# How a divergent integral gains a power of $c$

Take one electron in the 1s state around a point nucleus of charge $Z$, in atomic units, with $Z$ much smaller than the speed of light $c$. In the Douglas-Kroll-Hess method, the potential couples this electron to the negative-energy states, and at second order that coupling pushes its level up by $\langle e_2\rangle$. The push is a sum over intermediate momenta $q$, and here is what each slice of $q$ contributes in the limit of small $Z/c$.

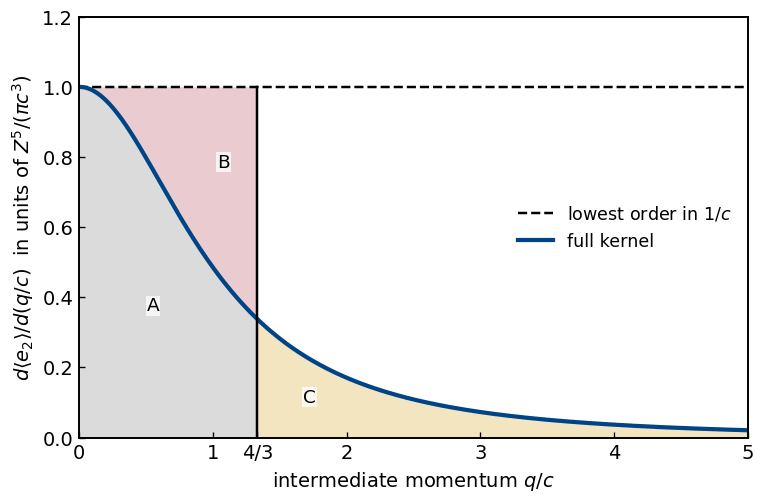

Start with the dashed line. It keeps only the lowest order in $1/c$. Three factors meet here: the volume in momentum space gives $q^2$, the Coulomb potential, acting twice, gives $q^{-4}$, and the squared coupling gives another $q^2$. The powers cancel, so every slice counts equally. The line never comes down, and the area beneath it is infinite.

Now follow the blue curve. It leaves the dashed line well before $q=c$. Two things change as $q$ grows: the squared coupling levels off, and the energy gap to the negative-energy states, which stands in the denominator, begins to grow in proportion to $q$. Far out, the contribution therefore falls as $q^{-3}$, and the total area is finite. Its exact value is $4/3$.

That number gives us the vertical line. A rectangle of height 1 needs a width of $4/3$ to have the same area, so grey plus red equals grey plus all of yellow. Take away the grey they share, and B must equal C.

Let's test that by eye. Treat B as a triangle: its base is the dashed edge, and its height is the drop from the dashed line to the blue curve at the vertical line. Read off that drop, multiply by $\tfrac12\cdot\tfrac43$, and you should get a little over 0.4. The yellow area on the screen comes to about 0.36. The rest of C lies beyond the right edge, where the curve is low but not yet zero.

So the lowest-order formula gives the right total if we stop it at $q=4c/3$. Nothing special happens to the electron there; the blue curve passes through smoothly. The stopping point only stands in for the whole gradual fall.

But look at what it does to the powers of $c$. Per unit of $q$, the dashed line is worth $Z^5/(\pi c^4)$. Multiply by the width:

$$\langle e_2\rangle\to\frac{Z^5}{\pi c^4}\cdot\frac{4c}{3}=\frac{4Z^5}{3\pi c^3}.$$

The width itself scales with $c$, and this turns a fourth power into a third. The exact Dirac energy, however, contains only even powers of $1/c$. The first-order Hamiltonian must therefore carry the same $c^{-3}$ term with a minus sign. Leave out $e_2$, and the level lies too low by just this area.